QUESTION

Three aluminium oxide thicknesses on one silicon nitride film: does the reflectivity at 20 keV give the phase?

I have a silicon nitride film on a silicon substrate. Three pieces of it carry aluminium oxide of three known thicknesses on top, and the nitride underneath is the same on all three. For each piece I know the specular reflectivity R at the same wavevector transfer q. Since R is a squared modulus, the phase of the reflected amplitude is missing. Can I calculate the complex amplitude r of the nitride on its substrate at that q, without fitting a profile? Which thicknesses are suitable? I would like a case that I can check by hand.

ANSWER

Yes, by arithmetic alone, if the oxide layers are lossless and known, the nitride is lossless, and the normal wavevector in the substrate is real. Then (1 + R)/(1 − R) is linear in three real numbers that belong to the nitride and substrate. Three suitable oxide layers give three linear equations, and r follows from their solution. One uniform film under oxides of thickness d, 2d and 3d shows every step.

1. Premises and conventions

The layers are flat, uniform and sharply bounded, and the beam is s-polarised. The time factor is exp(−iωt), and depth increases into the sample. With grazing angle θ in vacuum and wavelength λ,

q = 4π sin θ/λ,  k = q/2.

A layer has a real scattering length density ρ, defined through its relative permittivity 1 − λ²ρ/π. The field ψ then obeys

ψ″ + (k² − 4πρ)ψ = 0,

with ψ and ψ′ continuous at each interface. The normal wavevectors are k₁ in the oxide, k₂ in the nitride and k₃ in the substrate, each with kⱼ² = k² − 4πρⱼ. Their ratios to the vacuum value are

p = k₁/k,  f = k₂/k,  s = k₃/k.

The wanted r is the amplitude of the nitride on its substrate with vacuum in front of it. Its phase refers to the top surface of the nitride.

2. Why three real numbers suffice

Follow the pair (ψ, ψ′/k) through the oxide. A real 2 × 2 matrix K with rows (A, B) and (C, D) takes the pair from the front of the oxide to its back. For one oxide layer of thickness d and phase δ = k₁d,

A = D = cos δ,  B = (sin δ)/p,  C = −p sin δ.  (1)

Its determinant is AD − BC = 1. The entries are even functions of k₁, so they stay real if k₁² is negative.

Let r_K be the amplitude of the piece with its oxide, so that R = |r_K|². At the front, the pair is (1 + r_K, i(1 − r_K)). At the back it is a(1, iY), where a is a complex factor and Y = ψ′/(ikψ) at the nitride surface. Y is fixed by what lies below that surface, so it is the same for all three pieces. With vacuum directly on the nitride,

r = (1 − Y)/(1 + Y).  (2)

Two properties of the front pair are needed.

First, the sum of its squared moduli is |1 + r_K|² + |1 − r_K|² = 2(1 + R).

Second, the flux Im(ψ*ψ′)/k equals 1 − R at the front. A real matrix with unit determinant conserves this flux, and at the back it equals |a|² Re Y. Hence 1 − R = |a|² Re Y.

Inverting K gives the front pair as a(D − iBY, −C + iAY). Its squared moduli add up to

|a|² [(A² + B²)|Y|² + (C² + D²) + 2(AC + BD) Im Y].

Dividing by the flux removes |a|²:

Σ ≡ 2(1 + R)/(1 − R) = α(A² + B²) + β(C² + D²) + 2γ(AC + BD),  (3)

α = |Y|²/Re Y,  β = 1/Re Y,  γ = Im Y/Re Y.

This is the linear relation. The oxide supplies the coefficients, and the unknown stack supplies α, β and γ. Their definitions imply

αβ − γ² = 1.  (4)

Inserting Y = (1 + iγ)/β into (2) and using (4) gives

r = (β − α − 2iγ)/(α + β + 2).  (5)

The division requires Re Y > 0. A lossless film on a substrate with real positive k₃ meets this condition, because the flux at its surface equals the positive flux carried away in the substrate.

3. The unknown stack in closed form

Take one uniform nitride film of thickness L and phase φ = k₂L. At the substrate the pair is proportional to (1, is). Carrying it back through the film gives

Y = (s cos φ − i f sin φ)/(cos φ − i(s/f) sin φ),

and therefore

α = s cos²φ + (f²/s) sin²φ,
β = (1/s) cos²φ + (s/f²) sin²φ,
γ = (s/f − f/s) sin φ cos φ.  (6)

These expressions will check the answer. The recovery itself uses neither L nor f nor s.

4. Three oxides, solved by hand

Put (1) into (3). For oxide phase δ,

Σ(δ) = α(cos²δ + sin²δ/p²) + β(cos²δ + p² sin²δ) + γ(1/p − p) sin 2δ.  (7)

Choose d = π/(4k₁) at the q of interest. The thicknesses d, 2d and 3d then have phases π/4, π/2 and 3π/4, and

Σ₁ = α(1 + 1/p²)/2 + β(1 + p²)/2 + γ(1/p − p),
Σ₂ = α/p² + βp²,
Σ₃ = α(1 + 1/p²)/2 + β(1 + p²)/2 − γ(1/p − p).

The difference Σ₁ − Σ₃ isolates γ. The combination T = Σ₁ + Σ₃ − Σ₂ equals α + β. With Σ₂ as the second equation for α and β, the solution for 0 < p < 1 is

γ = p(Σ₁ − Σ₃)/[2(1 − p²)],
β = (T − p²Σ₂)/(1 − p⁴),
α = T − β.  (8)

Equation (5) then gives r. No starting guess enters.

5. Numbers

The model uses assumed scattering length densities: 0.0033 nm⁻² for the oxide, 0.0027 nm⁻² for the nitride and 0.002 nm⁻² for the substrate. The results below belong to this model. The film thickness is set to L = 5 nm, and the chosen wavevector transfer is q = 0.5 nm⁻¹. At 20 keV the wavelength is 0.06199 nm, so the grazing angle is 0.1413°.

The ratios are p = 0.58008, f = 0.67612 and s = 0.77322. The oxide step is d = 5.416 nm.

The three reflectivities come from summing the multiple reflections with Fresnel coefficients, a route that does not use (3):

Oxide d:   R₁ = 0.110967,  Σ₁ = 2.49927
Oxide 2d:  R₂ = 0.112163,  Σ₂ = 2.50533
Oxide 3d:  R₃ = 0.0461504,  Σ₃ = 2.19353

Now treat these three values of R as the data. Equation (8) returns

α = 0.67136,  β = 1.5161,  γ = 0.13365,

which agree with (6). Equation (5) then gives

Re r = 0.2017,  Im r = −0.06383,

or modulus 0.2116 and phase −17.56°. The Fresnel sum for the nitride without oxide gives the same complex number.

6. What the third layer decides

Relation (4) might suggest that two layers are enough. Try it with d and 3d. They fix γ and the sum α(1 + 1/p²) + β(1 + p²), while (4) fixes the product αβ. The result is a quadratic equation for β, and its two solutions are related by

α → p²β,  β → α/p².

This exchange leaves Σ₁, Σ₃ and αβ unchanged. In the example the second solution has

Re r = 0.3296,  Im r = −0.05933.

It satisfies (4) and has Re Y > 0, so neither condition rejects it. The layer 2d does. For the second solution Σ₂ would be α + β, which means R₂ = 0.04477, whereas the datum is 0.1122. The third reading removes the ambiguity and makes the problem linear.

The plot below shows the reflectivity that each solution predicts as the oxide thickness varies, at fixed q = 0.5 nm⁻¹, with the three readings at d, 2d and 3d as points. The two curves cross at d and 3d, so those readings fit both solutions. At 2d the curves are far apart, and only the true solution passes through the reading.

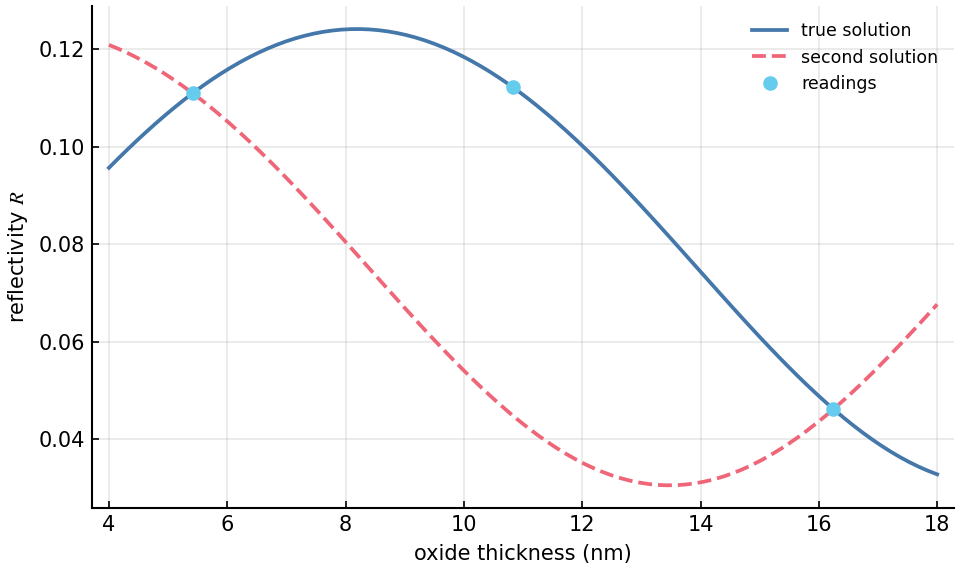

7. Which thicknesses are suitable

For three oxides with phases δ₁, δ₂ and δ₃, equation (7) gives a 3 × 3 linear system for α, β and γ. Its determinant is

Δ = 2(1/p − p)²(1/p + p) sin(δ₂ − δ₁) sin(δ₃ − δ₂) sin(δ₃ − δ₁).  (9)

For real positive p, the layers are suitable under two conditions:

• p ≠ 1, so the oxide differs from vacuum.
• No two oxide phases differ by a whole multiple of π.

The phases of section 4 give Δ = (1/p − p)²(1/p + p), which is 3.014 in the example.

Suitability has to be checked at each q, because the phases change with q while the thicknesses stay fixed. Keep the same three oxides and move to q = 0.6 nm⁻¹. The phases are no longer multiples of π/4, so (8) is replaced by the linear system (7). Its determinant is 0.9777, and its solution gives

Re r = 0.1434,  Im r = −0.02494,

again equal to the direct Fresnel sum.

At q = 0.70878 nm⁻¹ the set fails. There k₁d = π/2, so the phases of d and 3d differ by π. Their matrices K differ by a sign, and both pieces have the same reflectivity, 0.009722. Two of the three equations coincide.

Replacing 3d by 5d/2 repairs this point. The phases become π/2, π and 5π/4, and no two of them differ by a multiple of π. The linear system then returns

Re r = 0.1011,  Im r = −0.002580,

in agreement with the direct value.

8. A check on the data

The linear solution does not use (4), so αβ − γ² − 1 is a free test of the readings. Suppose, as an assumed error, that R₁ at q = 0.5 nm⁻¹ is read 1 % too high. Equation (8) then gives αβ − γ² − 1 = 0.0025 instead of zero. The amplitude from (5) moves by 0.84 % of |r|.

The general sensitivity follows from differentiating Σ:

dΣ = 4 dR/(1 − R)².

By (8), an error in Σ₁ or Σ₃ enters γ with the factor p/[2(1 − p²)]. This factor grows without bound as p approaches 1, where the oxide ceases to act as a reference.

9. The small model beside the general statement

Unknown stack. The model has one film, described by (6). Section 2 made no use of the number of films below the oxide. For any lossless stack on a substrate with real positive k₃, the same three numbers α, β and γ appear.

Known layers. The model has one oxide layer per piece. Equation (3) holds for any known lossless sequence in front of the unknown stack, since a product of real matrices with unit determinant is again such a matrix. Three sequences are suitable if their coefficient rows (A² + B², C² + D², 2(AC + BD)) are linearly independent.

Absorption. The derivation of (3) to (5) used a real K and Re Y > 0. An absorbing nitride film with Re Y > 0 therefore obeys the same equations, provided the oxide is lossless. Relation (4) holds for such a film too, so the test in section 8 does not reveal absorption in the nitride.

For your three pieces the procedure at each q is: convert each R to Σ, calculate the coefficients in (7) from the known oxide, check that Δ in (9) is nonzero, solve for α, β and γ, and insert them into (5).